\section*{Comments on the centre temperature of a uniformly heated rectangle}

A rectangle $|x|<a$, $|y|<b$ on the surface $z=0$ of the half-space $z>0$ receives the uniform heat flux $q>0$. Its centre is warmer than the distant solid by
\begin{equation}
\theta_0=\frac{2q}{\pi k}\left[a\,\operatorname{asinh}\frac{b}{a}+b\,\operatorname{asinh}\frac{a}{b}\right].
\label{main}
\end{equation}

\paragraph{``Uniform flux on a half-space'': the premises.}
The state is steady, the conductivity $k$ is constant and isotropic, and no heat is generated inside the solid. The rise $\theta$ is measured from the temperature far away. With heat flow into the solid counted positive,
\begin{equation}
\nabla^2\theta=0\ (z>0),\qquad
-k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=
\begin{cases} q & \text{inside the rectangle}\\ 0 & \text{outside it}\end{cases}
,\qquad \theta\to0\ \text{at infinity}.
\label{bvp}
\end{equation}
The flux jumps at the rim of the rectangle. There $\theta$ is required to be continuous, while its gradient need not be. Away from the rim both are continuous down to the surface.

\paragraph{``A point source gives $Q/(2\pi kr)$'': why $2\pi$ and not $4\pi$.}
Let a power $Q$ enter at one surface point, with the rest of the surface adiabatic. All of it crosses each hemisphere of radius $r$ about that point, whose area is $2\pi r^2$. Hence
\begin{equation}
-k\,\frac{d\theta}{dr}\,2\pi r^2=Q
\quad\Longrightarrow\quad
\theta=\frac{Q}{2\pi k r},
\label{point}
\end{equation}
where the integration constant vanishes because $\theta\to0$ at infinity.

\paragraph{``Superpose'': the candidate solution.}
The problem is linear, so each element $dx'dy'$ contributes as a source of power $q\,dx'dy'$:
\begin{equation}
\theta(x,y,z)=\frac{q}{2\pi k}\int_{-a}^{a}\!dx'\int_{-b}^{b}\!dy'\,\frac1r,
\qquad r=\sqrt{(x-x')^2+(y-y')^2+z^2}.
\label{super}
\end{equation}
For $z>0$ the integrand is smooth and $1/r$ is harmonic, so $\theta$ is harmonic. If $D$ is the least distance from the field point to the rectangle, then $\theta\le 4abq/(2\pi kD)$, which tends to zero at infinity.

At the surface $1/r$ can diverge, but sources within a radius $\delta$ of the point $(x,y,0)$ contribute at most
\begin{equation}
\frac{q}{2\pi k}\int_0^\delta\frac{2\pi\rho\,d\rho}{\rho}=\frac{q\delta}{k},
\end{equation}
whatever $z$ is. The contribution of the other sources is continuous. Letting $\delta\to0$ shows that $\theta$ is finite and continuous down to the surface.

\paragraph{``The boundary condition is satisfied'': a solid angle.}
Differentiating \eqref{super} at $z>0$ gives
\begin{equation}
-k\frac{\partial\theta}{\partial z}
=\frac{q}{2\pi}\int_{-a}^{a}\!dx'\int_{-b}^{b}\!dy'\,\frac{z}{r^3}
=\frac{q\,\Omega}{2\pi},
\label{omega}
\end{equation}
where $\Omega$ is the solid angle that the rectangle subtends at the field point. Let the point lie above the interior, with its foot at distance $d$ from the rim. The rectangle contains a disc of radius $d$ about that foot and is itself part of the plane, so
\begin{equation}
2\pi\left(1-\frac{z}{\sqrt{d^2+z^2}}\right)\le\Omega\le2\pi .
\end{equation}
As $z\to0$ the flux tends to $q$. If the foot lies outside, at distance $d$ from the rectangle, then $\Omega\le4abz/d^3$ and the flux tends to zero. Both limits are uniform where $d$ stays above a positive bound.

The tangential derivative follows from $\partial_x(1/r)=-\partial_{x'}(1/r)$:
\begin{equation}
\frac{\partial\theta}{\partial x}=\frac{q}{2\pi k}\int_{-b}^{b}\!dy'
\left[\frac{1}{r}\bigg|_{x'=-a}-\frac1r\bigg|_{x'=a}\right],
\label{tangent}
\end{equation}
and likewise for $y$. These are integrals along the edges, hence continuous away from the rim. All conditions in \eqref{bvp} are met.

\paragraph{``The solution'': why there is no second one.}
Let $w$ be the difference of two solutions. Its normal derivative vanishes on the surface away from the rim, so the even extension $w(x,y,-z)=w(x,y,z)$ is harmonic in all space except perhaps on the rim. It is also bounded, being continuous and tending to zero at infinity. The rim consists of four line segments and has zero Newtonian capacity; such a closed set is removable for bounded harmonic functions. By Liouville's theorem $w$ is constant, and its limit at infinity makes it zero.

\paragraph{``Integrating over the rectangle'': the term at the lower limit.}
At the centre the four quadrants contribute equally, so
\begin{equation}
\theta_0=\frac{4q}{2\pi k}\,J,\qquad
J=\int_0^a\!dx\int_0^b\!\frac{dy}{\sqrt{x^2+y^2}}
=\int_0^a\operatorname{asinh}\frac{b}{x}\,dx ,
\label{J}
\end{equation}
because $\partial_y\operatorname{asinh}(y/x)=1/\sqrt{x^2+y^2}$ for $x>0$. Next,
\begin{equation}
\frac{d}{dx}\operatorname{asinh}\frac bx=-\frac{b}{x\sqrt{x^2+b^2}},
\end{equation}
and integration by parts gives
\begin{equation}
J=\left[x\operatorname{asinh}\frac bx\right]_{0}^{a}+\int_0^a\frac{b\,dx}{\sqrt{x^2+b^2}}
=a\operatorname{asinh}\frac ba+b\operatorname{asinh}\frac ab .
\label{Jresult}
\end{equation}
The bracket vanishes at its lower limit. Indeed, for $t>0$,
\begin{equation}
\operatorname{asinh}t=\ln\!\left(t+\sqrt{1+t^2}\right)\le\ln(1+2t)\le2\sqrt{2t},
\end{equation}
so $x\operatorname{asinh}(b/x)\le2\sqrt{2bx}\to0$. Inserting \eqref{Jresult} in \eqref{J} proves \eqref{main}.

\paragraph{``Two similar terms'': one triangle each.}
The diagonal from the centre to the corner $(a,b)$ cuts the quadrant into two triangles. In polar coordinates the area element $\rho\,d\rho\,d\varphi$ cancels the factor $1/\rho$. The triangle bounded by $x=a$ contributes
\begin{equation}
\int_0^{\arctan(b/a)}\!d\varphi\int_0^{a/\cos\varphi}\!d\rho
=\int_0^{\arctan(b/a)}\frac{a\,d\varphi}{\cos\varphi}
=a\operatorname{asinh}\frac ba ,
\end{equation}
since $\operatorname{asinh}(\tan\varphi)$ has the derivative $1/\cos\varphi$. Exchanging $a$ and $b$ gives the other triangle and the second term.

\paragraph{``Maximum temperature'': why it is at the centre.}
For $z>0$, \eqref{omega} gives $\partial\theta/\partial z<0$, so each interior point is cooler than the surface point above it. For $x>0$ each point of the edge $x'=-a$ is farther away than its mirror image on $x'=a$, so \eqref{tangent} is negative. Integrating \eqref{tangent} over $x$ and letting $z\to0$ preserves the strict inequality on the surface, because the singularity of $1/r$ is integrable. By symmetry, $\theta(0,y,0)>\theta(x,y,0)$ for every $x\ne0$. The same argument in $y$ gives $\theta(0,0,0)>\theta(0,y,0)$ for $y\ne0$. The centre is therefore the hottest point of the half-space.

\paragraph{``For a square'': which resistance is meant.}
Define $R_{\max}=\theta_0/P$ with the total power $P=4abq$. Then
\begin{equation}
R_{\max}=\frac{1}{2\pi k\,ab}\left[a\operatorname{asinh}\frac ba+b\operatorname{asinh}\frac ab\right].
\label{R}
\end{equation}
For a square of side $L$, $a=b=L/2$, and
\begin{equation}
R_{\max}=\frac{2\ln(1+\sqrt2)}{\pi kL}=\frac{0.561}{kL}.
\label{square}
\end{equation}
Here $L$ is the full side, whereas $a$ and $b$ are half-sides.

\paragraph{``A long rectangle'': the logarithm.}
As $b/a\to\infty$ at fixed $a$, $\operatorname{asinh}(b/a)-\ln(2b/a)\to0$ and $b\operatorname{asinh}(a/b)\to a$. Thus
\begin{equation}
\theta_0-\frac{2qa}{\pi k}\left[1+\ln\frac{2b}{a}\right]\to0 .
\end{equation}
At fixed flux and width the centre rise grows without bound with the length, so an infinitely long strip has no finite rise above the distant solid.

The plot below shows the centre rise in units of $qa/k$ against $b/a$, with $q$, $k$ and the half-width $a$ held fixed, from \eqref{main} and from the logarithmic limit. For a square the limit is only 3.9\% below the full result, and for longer rectangles the two curves merge into a line that keeps rising; for $b<a$ they separate.

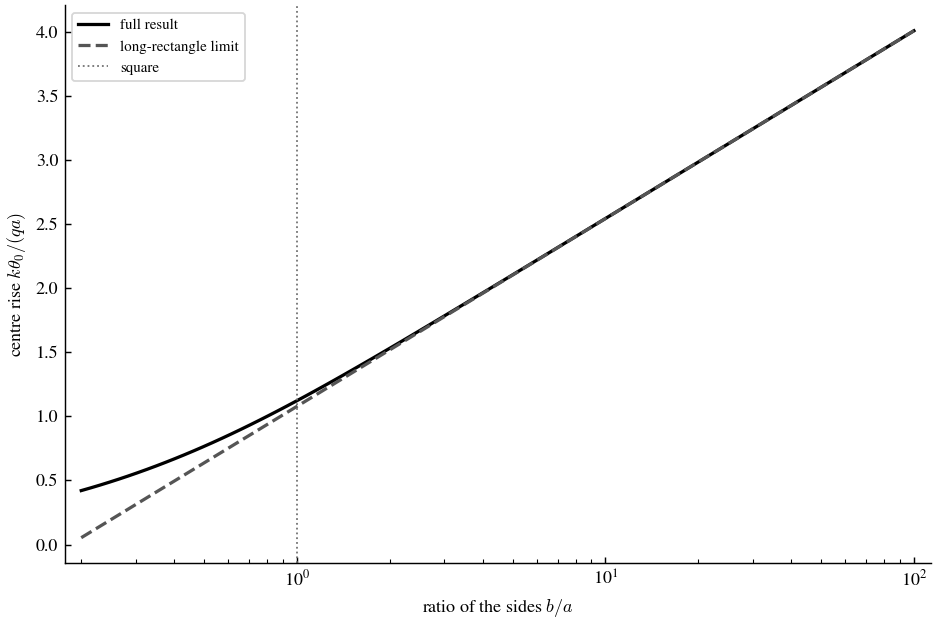

\paragraph{``Insert numbers'': a power-transistor cell on silicon.}
A cell of width $2a=50$~\textmu m and length $2b=200$~\textmu m dissipates $P=0.5$~W uniformly over its area. The silicon is modelled as the half-space of \eqref{bvp}, with the constant conductivity $k=130$~W/(m\,K), a compiled value (Ioffe Institute, temperature not stated). The flux is $q=P/(4ab)=50$~W/mm$^2$. The two terms in the bracket of \eqref{main} are
\begin{equation}
a\operatorname{asinh}\frac ba=52.4~\text{\textmu m},\qquad
b\operatorname{asinh}\frac ab=24.7~\text{\textmu m}.
\end{equation}
Equations \eqref{main} and \eqref{R} then give
\begin{equation}
\theta_0=18.9~\text{K},\qquad R_{\max}=37.8~\text{K/W}.
\end{equation}
A square cell of the same area has the side $L=100$~\textmu m, and \eqref{square} gives it $R_{\max}=43.2$~K/W. At equal power and area, this elongated cell has the cooler centre.